# Why does the pasty range of a lead-rich solder peak at the solubility limit?

## Question

I am modelling the freezing of a lead-tin bump, with 5 percent tin by mass. My phase diagram is a simple one. The liquidus is a straight line falling from the melting point of the pure solvent. The lead-rich solid holds a fixed fraction $k<1$ of the tin content of the liquid it coexists with. The liquidus ends at a eutectic point.

My line parameters are assumed, so the numbers belong to the model:

- melting temperature of the pure solvent, $T_m$: 600 K (assumed)
- liquidus slope, $|m|$: 2.30 K per mass percent of tin (assumed)
- partition coefficient, $k$: 0.3 (assumed)
- eutectic composition, $C_E$: 60 mass percent tin (assumed)

Subtracting the solidus from the liquidus gives a freezing range $|m|C_0(1-k)/k$, which keeps growing with the tin content $C_0$. But an alloy of eutectic composition freezes at a single temperature, so its range must be zero. Where does the growth stop, and how wide is the widest range? I would trust the answer more if it came out of two unrelated arguments.

## Answer

The growth stops at $C_0=kC_E$, the tin content of the lead-rich solid at the eutectic temperature. For $0<C_0\le C_E$,

$$
\Delta T(C_0)=
\begin{cases}
|m|\,C_0\,\dfrac{1-k}{k}, & C_0\le kC_E,\\
|m|\,(C_E-C_0), & C_0\ge kC_E,
\end{cases}
\qquad
\Delta T_{\max}=|m|\,C_E(1-k).
$$

Your formula is the first line. Beyond $kC_E$ the solidus you subtracted lies below the eutectic temperature, where the model has no liquid left.

### Conventions

Compositions are mass fractions of tin, and the pressure is fixed. The slope $m$ is negative, so I write $|m|$. The pasty range $\Delta T$ is the temperature at which the first solid appears on cooling minus the temperature at which the last liquid disappears, with equilibrium throughout.

At a temperature $T$ between the eutectic temperature and $T_m$, the coexisting liquid and solid have the compositions

$$
C_L(T)=\frac{T_m-T}{|m|},\qquad C_S(T)=k\,C_L(T),
$$

and the eutectic temperature is $T_E=T_m-|m|C_E$. In the model it is 462.0 K. Since $C_S$ grows as $T$ falls, its largest value on the solidus is $kC_E$, reached at $T_E$. This is the solubility limit meant here, and in the model it is 18 mass percent tin.

### Derivation 1: follow the tin while the alloy freezes

Take a closed piece of alloy with tin content $C_0$, and let $f$ be the mass fraction that is solid. At equilibrium each phase is uniform, so the tin balance reads

$$
C_0=f\,kC_L+(1-f)\,C_L .
$$

Solving for the liquid composition gives

$$
C_L(f)=\frac{C_0}{1-(1-k)f}.
$$

The liquid lies on the liquidus, so the temperature at solid fraction $f$ is

$$
T(f)=T_m-\frac{|m|\,C_0}{1-(1-k)f},
\qquad
\frac{dT}{df}=-\frac{|m|\,C_0(1-k)}{\left[1-(1-k)f\right]^2}<0 .
$$

As the solid fraction rises, the temperature falls and the liquid becomes richer in tin. Freezing starts at $f=0$, at the temperature $T_m-|m|C_0$. It can end in two ways, depending on what happens first: the liquid runs out, or its composition reaches $C_E$.

**The liquid runs out first.** At $f=1$ the balance gives $C_L=C_0/k$ for the last drop. This drop lies on the liquidus if $C_0/k\le C_E$, that is, if $C_0\le kC_E$. The range is the total fall in temperature:

$$
\Delta T=\int_0^1\frac{|m|\,C_0(1-k)}{\left[1-(1-k)f\right]^2}\,df
=|m|\,C_0\left(\frac1k-1\right)
=|m|\,C_0\,\frac{1-k}{k}.
$$

**The liquid reaches the eutectic composition first.** Setting $C_L(f_E)=C_E$ gives

$$
f_E=\frac{C_E-C_0}{(1-k)\,C_E},
\qquad
1-f_E=\frac{C_0-kC_E}{(1-k)\,C_E}.
$$

The second expression is the liquid fraction left on arrival at $T_E$. It is positive when $C_0>kC_E$. This liquid freezes into two solids, the lead-rich one and a tin-rich one. While it does, three phases of a two-component alloy coexist at fixed pressure, and the Gibbs phase rule leaves $2-3+1=0$ degrees of freedom. The temperature therefore stays at $T_E$ until the liquid is gone, and this last stage adds nothing to the range:

$$
\Delta T=(T_m-|m|C_0)-(T_m-|m|C_E)=|m|\,(C_E-C_0).
$$

**The maximum.** The first branch rises with $C_0$ at the rate $|m|(1-k)/k$, and the second falls at the rate $|m|$. At $C_0=kC_E$ the first gives

$$
|m|\,kC_E\,\frac{1-k}{k}=|m|\,C_E(1-k),
$$

and the second gives $|m|(C_E-kC_E)$, which is the same. The range is thus continuous, rises up to $kC_E$ and falls after it, so its maximum is $|m|C_E(1-k)$.

Both branches fit into one line:

$$
\Delta T=|m|\left[\min\!\left(\frac{C_0}{k},\,C_E\right)-C_0\right].
$$

The minimum picks the composition of the last liquid to freeze.

### Derivation 2: measure the area of the two-phase region

This argument uses no solid fraction and no cooling history. It finds the maximum first and the two branches afterwards.

Draw composition horizontally and temperature vertically. The region where liquid and lead-rich solid coexist is bounded by the liquidus, the solidus and the horizontal line at $T_E$. All three are straight, so the region is a triangle with corners

$$
P=(0,\,T_m),\qquad S=(kC_E,\,T_E),\qquad L=(C_E,\,T_E).
$$

An alloy of fixed composition is a vertical line in this diagram. It is pasty at the temperatures where the line runs inside the triangle, so $\Delta T(C_0)$ is the length of the vertical chord at $C_0$. The eutectic line contributes a single temperature and no length.

**Area from horizontal strips.** At a depth $\theta=T_m-T$ below the top corner, the triangle has the width

$$
C_L-C_S=\frac{(1-k)\,\theta}{|m|}.
$$

The depth runs from 0 to $|m|C_E$, so the area is

$$
A=\int_0^{|m|C_E}\frac{(1-k)\,\theta}{|m|}\,d\theta=\frac{(1-k)\,|m|\,C_E^2}{2}.
$$

**Area from a vertical cut.** Because $0<k<1$, the corner $S$ lies horizontally between $P$ and $L$. A vertical line through $S$ therefore meets the opposite side, the liquidus, at a point $Q$. Call the length of this chord $H$. It cuts the triangle into two smaller ones, $PQS$ and $LQS$, which share the side $QS$. Measured horizontally from that side, the corner $P$ is at the distance $kC_E$ and the corner $L$ at the distance $(1-k)C_E$. Hence

$$
A=\tfrac12 H\,kC_E+\tfrac12 H\,(1-k)C_E=\tfrac12 H\,C_E .
$$

Equating the two areas gives

$$
H=|m|\,C_E(1-k).
$$

**The other chords.** In each small triangle, a vertical chord is proportional to its horizontal distance from the outer corner. To the left of $S$ that corner is $P$, and

$$
\Delta T=H\,\frac{C_0}{kC_E}=|m|\,C_0\,\frac{1-k}{k}.
$$

To the right of $S$ it is $L$, and

$$
\Delta T=H\,\frac{C_E-C_0}{(1-k)\,C_E}=|m|\,(C_E-C_0).
$$

Both factors multiplying $H$ are at most 1, and they equal 1 at $C_0=kC_E$ alone. So $H$ is the longest chord, and it belongs to the solubility limit.

### Your numbers

With your assumed parameters, the alloy with 5 percent tin lies below the limit of 18 percent. The first branch applies, and the pasty range is 26.8 K. The widest range in the model is 96.6 K. The table adds the alloy at the limit and two alloys beyond it.

| Tin (mass percent) | First solid (K) | Last liquid (K) | Pasty range (K) | Liquid left on reaching $T_E$ (percent) |
|---:|---:|---:|---:|---:|
| 5 | 588.5 | 561.7 | 26.8 | 0 |
| 18.0 | 558.6 | 462.0 | 96.6 | 0 |
| 40 | 508.0 | 462.0 | 46.0 | 52.4 |
| 48.3 | 488.8 | 462.0 | 26.8 | 72.2 |

The first and last rows have equal ranges. Every alloy below the limit has such a partner beyond it. Equating the two branches puts the partner of $C_0$ at

$$
C_0'=C_E-C_0\,\frac{1-k}{k}.
$$

The pasty range alone therefore does not tell you how an alloy finishes freezing. Your alloy finishes as a single solid. Its partner still has 72.2 percent of its mass liquid when it reaches $T_E$, and that part freezes there at constant temperature.

The slope of the first branch gives the sensitivity to composition. As long as the alloy stays below the limit, one more mass percent of tin widens the model's range by 5.37 K. Beyond the limit, one more mass percent narrows it by 2.30 K.

### What each route assumes

**Both routes** assume a two-component alloy at fixed pressure, a straight liquidus starting at $T_m$, a constant $k$ between 0 and 1, a eutectic at $C_E$, and $0<C_0\le C_E$. Both also take the lead-rich solid to be the one solid that coexists with liquid above $T_E$.

**Derivation 1** states the equilibrium premise as a tin balance: the sample is closed, and both phases are uniform at every temperature. The uniform solid matters. Suppose instead that the liquid stays mixed, the solid forms with composition $kC_L$, and no tin moves inside the solid afterwards. With the liquid fraction $g=1-f$, the tin balance becomes

$$
g\,\frac{dC_L}{dg}=-(1-k)\,C_L,
\qquad\text{so}\qquad
C_L=C_0\,g^{\,k-1}.
$$

This grows without bound as $g\to0$. For any $0<C_0<C_E$ the liquid then reaches $C_E$ while some of it is left, namely

$$
g_E=\left(\frac{C_0}{C_E}\right)^{1/(1-k)} .
$$

The range becomes $|m|(C_E-C_0)$ on both sides of $kC_E$, and the peak at the solubility limit is gone. For your alloy the model then gives 126 K instead of 26.8 K, with 2.87 percent of the mass freezing at $T_E$.

The tin content $C_0$ is varied up to $C_E$ in the plot of both pasty ranges, with $|m|$ = 2.30 K per mass percent, $k$ = 0.3 and $C_E$ = 60 mass percent held fixed. With a uniform solid the range climbs to its peak of 96.6 K at $kC_E$, whereas without movement of tin in the solid it falls steadily from the lead-rich end. Beyond $kC_E$ the two curves coincide.

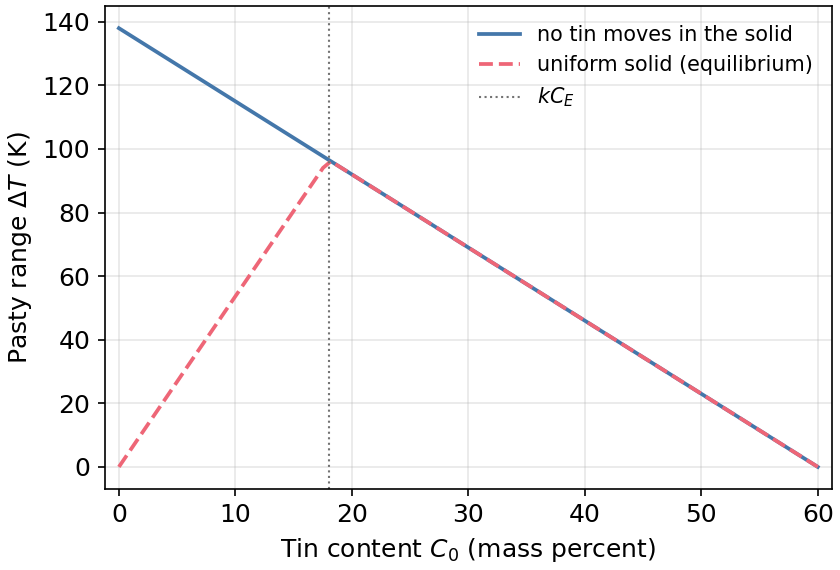

Derivation 1 can do without the straight liquidus. The tin balance contains $k$ but not $m$, so for any smooth, strictly falling liquidus $T_L(C)$ with constant $k$,

$$
\Delta T=T_L(C_0)-T_L\!\left(\min\!\left(\frac{C_0}{k},\,C_E\right)\right).
$$

Beyond $kC_E$ this falls with $C_0$. Below $kC_E$ its derivative is

$$
\frac{d\,\Delta T}{dC_0}=\frac1k\left|T_L'\!\left(\frac{C_0}{k}\right)\right|-\left|T_L'(C_0)\right| .
$$

If this is positive throughout $0<C_0<kC_E$, the maximum stays at the solubility limit, with the value $T_L(kC_E)-T_E$.

**Derivation 2** states the equilibrium premise through the diagram: the composition and the temperature alone decide which phases are present. It needs no phase fractions, and it gives none. In return it leans on the straight lines. Horizontal and vertical strips give the same area for curved boundaries too, but the step from the area to the longest chord uses the fact that the region is a triangle.